McLennan steady-state distribution

To first order in a driving force, the steady state of a system coupled to a heat bath is fixed by its equilibrium dynamics. The relative change in the probability of a state is minus the mean entropy that the driving work passes to the bath along undriven trajectories that start from the time-reversed state.

Premises

P1. The system has finitely many states x and jumps among them as a continuous-time Markov process. The rate from x to y is w_ε(x,y), independent of time, with w_ε(x,x) = 0, and the escape rate is λ_ε(x) = Σ_y w_ε(x,y). The dimensionless parameter ε measures the driving. The rates are twice continuously differentiable in ε near 0. At ε = 0 the process is irreducible: every state can be reached from every other.

P2. Time reversal is a map θ of the states with θθx = x. It preserves the energy, E(θx) = E(x), and the escape rates, λ_ε(θx) = λ_ε(x). For states that are positions, θx = x and both conditions hold identically.

P3. The bath has temperature T, and β = 1/(k_B T). In the jump x → y the driving does the work k_B T ε s(x,y). Here s is independent of ε and changes sign when the jump is reversed in time, s(θy,θx) = −s(x,y). The rates obey local detailed balance:

w_ε(x,y) = w_ε(θy,θx) exp[β(E(x) − E(y)) + ε s(x,y)].   (1)

The exponent is the entropy gained by the bath in the jump, in units of k_B.

Statement

Let ρ_eq(x) = exp[−βE(x)]/Z, with Z normalising the sum to 1. Write ⟨…⟩_x for an average over undriven (ε = 0) trajectories x_t that start in x, and ⟨…⟩_eq for an average over the undriven process with states distributed according to ρ_eq. Define

σ(x) = ε Σ_y w₀(x,y) s(x,y).   (2)

This is the entropy flux to the bath due to the driving work in state x, in units of k_B and to linear order in ε. The energy difference in (1) is not part of σ.

Theorem. Under P1 to P3 and for sufficiently small ε there is a unique steady state, and as ε → 0

ρ_ss(x) = ρ_eq(x) [1 − u(θx)] + O(ε²),   u(x) = ∫₀^∞ ⟨σ(x_t)⟩_x dt.   (3)

Corollary (Green–Kubo formula). Let each jump x → y transfer an amount d(x,y) of some quantity, with d independent of ε and d(θy,θx) = −d(x,y). The fluctuating current is I_d(t) = Σₙ dₙ δ(t − tₙ), where the n-th jump occurs at time tₙ and transfers dₙ. Define I_s(t) in the same way from s. The steady mean of I_d is

J_d = ε ∫₀^∞ ⟨I_d(0) I_s(t)⟩_eq dt + O(ε²),   (4)

with the convention that a term δ(t) in the correlation function counts with weight 1/2.

Proof

Step 1. Equilibrium and existence of the expansion. The probabilities obey the master equation

dρ(x)/dt = Σ_y ρ(y) w_ε(y,x) − λ_ε(x) ρ(x).   (5)

Multiplying (1) by ρ_eq(x) gives

ρ_eq(x) w_ε(x,y) = ρ_eq(y) w_ε(θy,θx) exp[ε s(x,y)].   (6)

Set ε = 0 and sum over x. The right side becomes ρ_eq(y) λ₀(θy), which equals ρ_eq(y) λ₀(y) by P2. Inflow and outflow therefore balance in every state y, and ρ_eq is stationary for the undriven process.

Rates that are positive at ε = 0 stay positive for small ε, so the process stays irreducible. By the Perron–Frobenius theorem it has a unique normalised stationary distribution ρ_ss. The stationarity equations sum to zero, so one of them can be replaced by the normalisation. The resulting linear system has a unique solution and hence a nonzero determinant. By Cramer's rule ρ_ss is twice continuously differentiable in ε, and it equals ρ_eq at ε = 0.

Step 2. An equation for the correction factor. Define g by ρ_ss(x) = ρ_eq(x) g(θx). Write the stationarity condition of (5) at the state θx, and rename the summation variable θy. Since ρ_eq and λ_ε are unchanged by θ,

Σ_y ρ_eq(y) w_ε(θy,θx) g(y) = λ_ε(x) ρ_eq(x) g(x).

By (6), ρ_eq(y) w_ε(θy,θx) = ρ_eq(x) w_ε(x,y) exp[−ε s(x,y)]. Divide by ρ_eq(x) and write λ_ε(x) as a sum of rates:

Σ_y w_ε(x,y) [exp(−ε s(x,y)) g(y) − g(x)] = 0.   (7)

No expansion in ε has been made so far.

Step 3. Linearisation. By Step 1, g = 1 + ε g₁ + O(ε²). The bracket in (7) becomes ε[g₁(y) − g₁(x) − s(x,y)] + O(ε²). Because it vanishes at ε = 0, the change of the rates with ε enters (7) at second order, and w_ε may be replaced by w₀ at first order. Introduce the generator L of the undriven process, acting on a function φ of the state:

(Lφ)(x) = Σ_y w₀(x,y) [φ(y) − φ(x)].

The first-order parts of (7) and of the normalisation of ρ_ss are then

L(ε g₁) = σ,   ⟨g₁⟩_eq = 0.   (8)

Step 4. Inversion of L. First, σ has zero equilibrium mean. In the sum

⟨σ⟩_eq = ε Σ_x Σ_y ρ_eq(x) w₀(x,y) s(x,y),

relabel the pair (x,y) as (θy,θx). The factor ρ_eq w₀ is unchanged, by (6) at ε = 0, while s changes sign. The sum equals its own negative and is zero.

Kolmogorov's backward equation gives ⟨σ(x_t)⟩_x = (exp(tL) σ)(x). For a finite irreducible process, the Perron–Frobenius theorem says that 0 is a simple eigenvalue of L, with the constants as eigenfunctions, and that all other eigenvalues have negative real part. Hence exp(tL) σ tends exponentially to the constant ⟨σ⟩_eq = 0, and the integral u in (3) converges. Since L exp(tL) σ is the time derivative of exp(tL) σ, applying L to u leaves the boundary term −σ. Since ρ_eq is stationary, exp(tL) σ has zero equilibrium mean at every t. Thus

Lu = −σ,   ⟨u⟩_eq = 0.   (9)

Adding (8) and (9) shows that L annihilates ε g₁ + u. This function is therefore a constant, and its zero mean makes the constant zero. So ε g₁ = −u, and ρ_ss(x) = ρ_eq(x) g(θx) becomes (3). This proves the theorem.

Step 5. The mean current. By definition J_d = Σ_x Σ_y ρ_ss(x) w_ε(x,y) d(x,y). Put j(x) = Σ_y w₀(x,y) d(x,y) and insert (3):

J_d = Σ_x Σ_y ρ_eq(x) w_ε(x,y) d(x,y) − Σ_x ρ_eq(x) j(x) u(θx) + O(ε²).

In the double sum, relabel (x,y) as (θy,θx) and use (6). This reproduces the sum with each term multiplied by −exp[−ε s(x,y)]. The average of the two forms carries the factor (1 − exp[−ε s])/2 = ε s/2 + O(ε²). In the single sum, replace x by θx and insert the integral for u. The result is

J_d = (ε/2) Σ_x Σ_y ρ_eq(x) w₀(x,y) d(x,y) s(x,y) − ∫₀^∞ ⟨j(θx₀) σ(x_t)⟩_eq dt + O(ε²).   (10)

Call the first term the instantaneous term and the second, with its sign, the memory term.

Step 6. The current correlation. The function ⟨I_d(0) I_s(t)⟩_eq has two parts. Each jump paired with itself contributes δ(t) Σ_x Σ_y ρ_eq(x) w₀(x,y) d(x,y) s(x,y). Multiplied by ε and integrated with weight 1/2, this is the instantaneous term.

For t > 0, a jump x → y at time 0 occurs at the mean rate ρ_eq(x) w₀(x,y) and transfers d(x,y). By the Markov property the subsequent mean of ε I_s(t) is ⟨σ(x_t)⟩_y. The sum over the state before the jump follows from (6) and the antisymmetry of d:

Σ_x ρ_eq(x) w₀(x,y) d(x,y) = −ρ_eq(y) Σ_x w₀(θy,θx) d(θy,θx) = −ρ_eq(y) j(θy).

Hence ε⟨I_d(0) I_s(t)⟩_eq = −⟨j(θx₀) σ(x_t)⟩_eq for t > 0. Its integral is the memory term, which proves (4).

The three-site ring

A particle of charge q hops in a uniform electric field along a periodic path with three sites per period. Counting the site index i modulo 3 turns the path into a ring. Its electromotive force V is the field times the period, and ε = βqV. The states are positions, so θi = i.

Site i has energy Eᵢ. Bond i joins site i to site i+1, has its barrier top at energy Bᵢ and spans a fraction aᵢ of the period, with Σ aᵢ = 1. With an attempt frequency ν, take the forward and backward rates

fᵢ = w_ε(i,i+1) = ν exp[−β(Bᵢ − Eᵢ) + κ ε aᵢ],
bᵢ = w_ε(i+1,i) = ν exp[−β(Bᵢ − Eᵢ₊₁) − (1 − κ) ε aᵢ].

The number κ divides the work between the two directions. These rates satisfy (1) with s(i,i+1) = −s(i+1,i) = aᵢ.

Write pᵢ = ρ_eq(i). In equilibrium the one-way flux over bond i is cᵢ = ν exp(−βBᵢ)/Z in either direction, and (2) gives

σ(i) = ε (cᵢ aᵢ − cᵢ₋₁ aᵢ₋₁)/pᵢ.   (11)

Multiplied by pᵢ, the equation Lu = −σ reads

cᵢ [u(i+1) − u(i) + ε aᵢ] = cᵢ₋₁ [u(i) − u(i−1) + ε aᵢ₋₁].

The left side thus has one value for all bonds; call it εG. Divide by cᵢ and sum around the ring. The differences of u cancel, which leaves

G = 1/(1/c₁ + 1/c₂ + 1/c₃),   u(i+1) − u(i) = ε mᵢ,   mᵢ = G/cᵢ − aᵢ.   (12)

Since u has zero mean, u(i) = Σₖ pₖ [u(i) − u(k)] = ε(pᵢ₋₁ mᵢ₋₁ − pᵢ₊₁ mᵢ). The McLennan distribution of the ring is therefore

ρ_ss(i) = pᵢ [1 + ε(pᵢ₊₁ mᵢ − pᵢ₋₁ mᵢ₋₁)] + O(ε²).   (13)

It is independent of κ. For equal hop lengths, the first-order correction vanishes at all sites when the barriers are equal, and by (12) it cannot do so when they are unequal.

In the steady state the same net current J crosses each bond. The choice d = s gives J_d = Σ aᵢ J = J and j = σ/ε. The instantaneous term of (10) is ε Σ cᵢ aᵢ², because each bond appears twice in the double sum. By (11) and (12) the memory term is

−Σ pᵢ j(i) u(i) = Σ cᵢ aᵢ [u(i+1) − u(i)] = ε(G − Σ cᵢ aᵢ²).

Their sum is

J = εG + O(ε²),   (14)

so the quantities 1/cᵢ add like resistances in series.

The ring can also be solved without expansion. Put nᵢ = fᵢ₊₁ fᵢ₊₂ + fᵢ₊₂ bᵢ + bᵢ bᵢ₊₁. Multiplying out gives nᵢ fᵢ − nᵢ₊₁ bᵢ = f₁f₂f₃ − b₁b₂b₃ on every bond, so the nᵢ make (5) stationary, and

ρ_ss(i) = nᵢ/(n₁ + n₂ + n₃),   J = (f₁f₂f₃ − b₁b₂b₃)/(n₁ + n₂ + n₃).   (15)

Numerical illustration

Let the ring model a defect carrying one positive elementary charge that migrates through a memory oxide. The following parameters are assumed, and the results are those of the model: site energies E₁, E₂, E₃ of 10, 30 and 50 meV; barrier tops B₁, B₂, B₃ of 400, 430 and 460 meV; ν = 10¹³ s⁻¹; κ = 0.5; and aᵢ = 1/3 for each bond.

At T = 300 K and V = 1 mV the driving parameter is ε = 0.0387. The equilibrium fluxes c₁, c₂, c₃ are 1.68 × 10⁶, 5.25 × 10⁵ and 1.65 × 10⁵ s⁻¹, which give G = 1.17 × 10⁵ s⁻¹. The last two columns of the table give the relative change ρ_ss(i)/pᵢ − 1.

Site | pᵢ | σ(i) in s⁻¹ | change from (13), % | change from (15), %
1 | 0.597 | 3.26 × 10⁴ | -0.4656 | -0.4663
2 | 0.276 | −5.39 × 10⁴ | 0.5547 | 0.5536
3 | 0.127 | −3.66 × 10⁴ | 0.9854 | 0.9911

The relative gain is largest at site 3, in front of the highest barrier, and site 1, behind that barrier, is depleted.

The entry for site 3 also follows directly from the time integral in (3). The nonzero eigenvalues of L are −γ₁ and −γ₂, with γ₁ = 5.31 × 10⁶ s⁻¹ and γ₂ = 1.12 × 10⁷ s⁻¹. Since σ has zero mean,

⟨σ(x_t)⟩₃ = A₁ exp(−γ₁t) + A₂ exp(−γ₂t).

The initial value and slope require A₁ + A₂ = σ(3) and γ₁A₁ + γ₂A₂ = −(Lσ)(3), so A₁ = −6.65 × 10⁴ s⁻¹ and A₂ = 2.99 × 10⁴ s⁻¹. Then u(3) = A₁/γ₁ + A₂/γ₂ = −0.00985, and −u(3) is the gain given by (13).

The absolute differences between the probabilities (13) and (15), summed over the sites, amount to 1.46 × 10⁻⁵. Halving V divides this sum by 4.00, in agreement with the factor 4 of a second-order remainder.

The straight lines of the McLennan distribution (13) follow the exact result (15) closely while V is well below k_B T/q = 25.9 mV, where ε = 1. The figure shows the relative change ρ_ss(i)/pᵢ − 1 of each site against V, at T = 300 K and κ = 0.5 with the same site energies and barriers. At stronger driving, (13) underestimates the gain at site 3 and overestimates that at site 2, while the depletion of site 1 stays close to linear over the range shown.

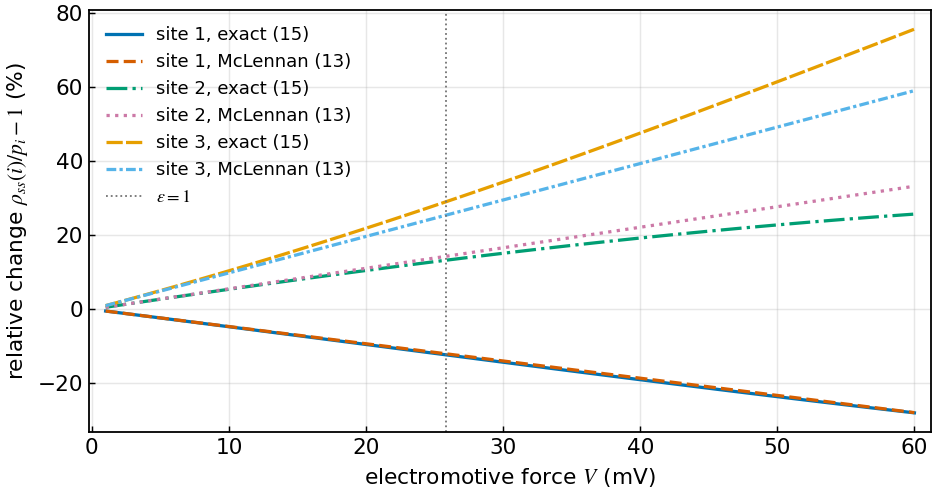

The instantaneous term of the current is 1.02 × 10⁴ s⁻¹ and the memory term is −5660 s⁻¹. Together they give the Green–Kubo current J = 4512 s⁻¹, against 4528 s⁻¹ from (15).